# Queue-time limit for dibutyl phthalate on silicon before gate oxidation

## Problem

A silicon wafer leaves the pre-gate clean free of organic molecules. It then waits for the oxidation furnace in air that contains dibutyl phthalate (DBP, C₁₆H₂₂O₄). The queue-time limit is the wait after which the adsorbed DBP reaches the allowed surface density.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Temperature of air and wafer | $T$ | 296 K | given |
| Mass of a DBP molecule | $m$ | 278.34 amu | given |
| DBP mass concentration at the surface | $\rho$ | 1.0 µg/m³ | given |
| Allowed density of carbon atoms | $N_\mathrm{C}$ | 4 × 10¹³ cm⁻² | given |
| Density of adsorption sites | $N_s$ | 10¹⁴ cm⁻² | assumed |
| Sticking probability on an empty site | $s$ | 10⁻⁵ | assumed |
| Desorption rate constant | $d$ | 1.5 × 10⁻⁵ s⁻¹ | assumed |

The last three entries are assumed parameters of a model surface. The results therefore belong to this model and are not measured properties of DBP on silicon.

Use the following premises:

- The sites are identical and independent. Each holds at most one molecule, and DBP is the only adsorbate.
- With $N$ molecules adsorbed per unit area, a fraction $1-N/N_s$ of the impacts falls on empty sites. Molecules that hit occupied sites are reflected.
- Each adsorbed molecule leaves intact with probability $d$ per unit time.
- The vapor next to the surface is an ideal gas with a Maxwell velocity distribution. Its concentration and temperature stay constant during the wait.

Find:

1. the adsorption rate per empty site;
2. the queue-time limit, and how it compares with an estimate from the initial uptake rate;
3. the highest concentration at which the allowed density is never reached;
4. the highest concentration that permits a queue of 24 h.

## Solution

### 1. Adsorption rate

The number concentration of DBP is

$C=\rho/m$ = (10⁻⁹ kg/m³)/(4.62 × 10⁻²⁵ kg) = 2.16 × 10¹⁵ m⁻³ = 2.16 × 10⁹ cm⁻³.

The impingement flux $J$ follows by weighting the Maxwell distribution with the velocity component $v_z$ directed toward the wafer. With Boltzmann's constant $k_B$,

$$J=C\int_0^\infty v_z\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv_z^2/2k_BT}\,\mathrm{d}v_z=\frac{C\bar v}{4},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

The number of molecules that stick per unit area and time is $sJ(1-N/N_s)$. Writing this as $a(N_s-N)$ defines the adsorption rate per empty site:

$$a=kC,\qquad k=\frac{s\bar v}{4N_s}.\tag{1}$$

The mean speed is $\bar v$ = 1.50 × 10⁴ cm/s, so $k$ = 3.75 × 10⁻¹⁶ cm³/s and

$a$ = (3.75 × 10⁻¹⁶ cm³/s)(2.16 × 10⁹ cm⁻³) = 8.12 × 10⁻⁷ s⁻¹ = 0.00292 h⁻¹.

In the same unit, $d$ = 0.0540 h⁻¹.

### 2. Queue-time limit

The surface density grows by adsorption and falls by desorption:

$$\frac{\mathrm{d}N}{\mathrm{d}t}=a(N_s-N)-dN=(a+d)(N_\mathrm{eq}-N),\qquad N_\mathrm{eq}=\frac{aN_s}{a+d}.\tag{2}$$

The difference $N_\mathrm{eq}-N$ thus decays exponentially at the rate $a+d$. For a clean start, $N(0)=0$,

$$N(t)=\frac{aN_s}{a+d}\left[1-e^{-(a+d)t}\right].\tag{3}$$

Let $N_\mathrm{lim}$ be the allowed density of molecules. Setting $N(t_q)=N_\mathrm{lim}$ gives $e^{-(a+d)t_q}=1-N_\mathrm{lim}/N_\mathrm{eq}$, and the logarithm yields the queue-time limit:

$$\boxed{t_q=-\frac{1}{a+d}\,\ln\!\left[1-\frac{N_\mathrm{lim}(a+d)}{aN_s}\right]}\tag{4}$$

Equation (4) requires $N_\mathrm{eq}>N_\mathrm{lim}$. By Eq. (3), $N$ stays below $N_\mathrm{eq}$ at every finite time, so for $N_\mathrm{eq}\le N_\mathrm{lim}$ the allowed density is never reached.

Each molecule carries 16 carbon atoms, so $N_\mathrm{lim}=N_\mathrm{C}/16$ = 2.50 × 10¹² cm⁻². With $a+d$ = 0.0569 h⁻¹, the equilibrium density is

$N_\mathrm{eq}$ = (0.00292 h⁻¹)(10¹⁴ cm⁻²)/(0.0569 h⁻¹) = 5.13 × 10¹² cm⁻².

The ratio $x=N_\mathrm{lim}/N_\mathrm{eq}$ = 0.487 is below 1, so the limit is reached, at

$t_q$ = −ln(1 − 0.487)/(0.0569 h⁻¹) = **11.7 h**.

Uptake at the constant initial rate $aN_s$ would reach the limit at $t_0=N_\mathrm{lim}/(aN_s)$ = 8.56 h. Dividing Eq. (4) by $t_0$ gives

$$\frac{t_q}{t_0}=-\frac{\ln(1-x)}{x}=1+\frac{x}{2}+\frac{x^2}{3}+\dots\tag{5}$$

All terms are positive for $0<x<1$, so $t_0$ is a lower bound on the queue-time limit. Here $t_q/t_0$ = 1.37.

### 3. Concentration that removes the time limit

For $N_\mathrm{lim}<N_s$, the condition $N_\mathrm{eq}\le N_\mathrm{lim}$ rearranges to $a(N_s-N_\mathrm{lim})\le dN_\mathrm{lim}$. Substituting $a=k\rho/m$ gives

$$\rho\le\rho_c=\frac{m\,d}{k}\,\frac{N_\mathrm{lim}}{N_s-N_\mathrm{lim}}.\tag{6}$$

The first factor is $md/k$ = 18.5 µg/m³, so

$\rho_c$ = (18.5 µg/m³)(0.0256) = **0.474 µg/m³**.

At or below this concentration the model wafer stays within the carbon limit for any wait.

### 4. Concentration for a prescribed queue

At a fixed time $t^*>0$, both $a/(a+d)$ and the bracket in Eq. (3) increase with $a$. The density $N(t^*)$ therefore rises monotonically from 0 toward $N_s$, and $N(t^*)=N_\mathrm{lim}$ has a single root in $a$.

For $t^*$ = 24 h, solving numerically gives $a^*$ = 0.00189 h⁻¹. By Eq. (1), the highest permitted concentration is

$\rho^*=ma^*/k$ = **0.648 µg/m³**.

The given concentration must fall by 35 % to permit this queue, and by 53 % to remove the time limit.

### Dependence on concentration

Equations (1), (2) and (4) give the following values for the model surface.

| $\rho$ (µg/m³) | $N_\mathrm{eq}$ (cm⁻²) | $t_q$ (h) |
|---|---|---|
| 2.0 | 9.77 × 10¹² | 4.94 |
| 1.0 | 5.13 × 10¹² | 11.7 |
| 0.50 | 2.63 × 10¹² | 53.7 |
| 0.25 | 1.33 × 10¹² | limit never reached |

Halving the concentration doubles $t_0$ and also raises $x$. By Eq. (5), it therefore more than doubles $t_q$, provided the halved concentration still exceeds $\rho_c$. Halving the given concentration lengthens the queue-time limit by a factor of 4.6. As $\rho$ falls toward $\rho_c$, $x$ approaches 1 and $t_q$ grows without bound.

The queue-time limit $t_q$ runs just above the initial-rate estimate $t_0$ at high concentration, but bends away from it and diverges at $\rho_c$ = 0.474 µg/m³, where $t_0$ stays finite. The figure shows both times against $\rho$ on logarithmic axes, for the model surface at $T$ = 296 K with $N_\mathrm{lim}$ = 2.50 × 10¹² cm⁻². The $t_q$ curve crosses the line $t^*$ = 24 h at $\rho^*$ = 0.648 µg/m³, the highest concentration that permits this queue.

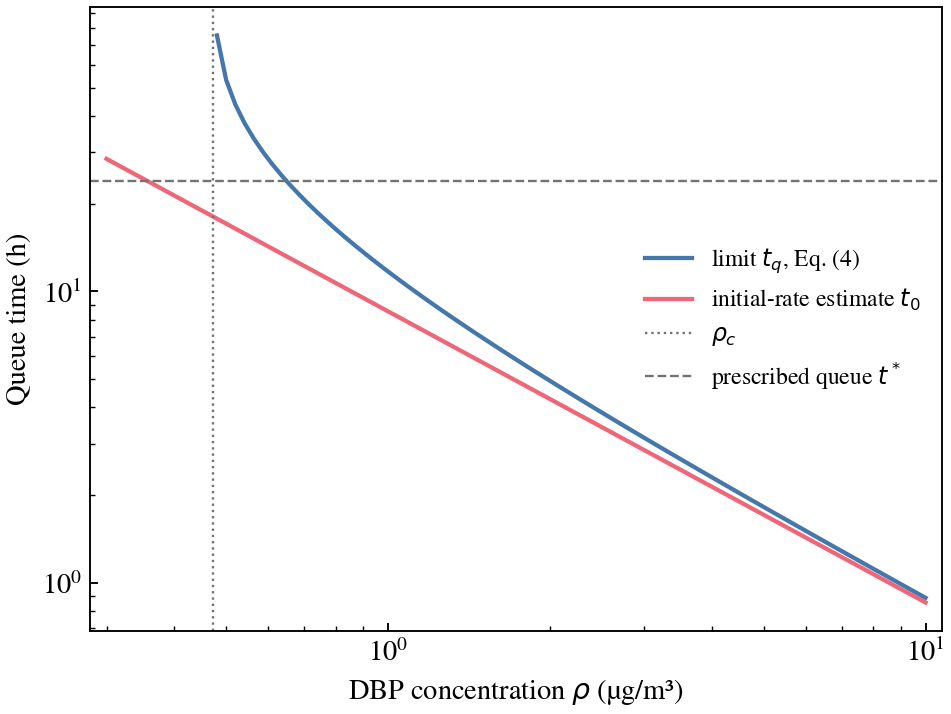

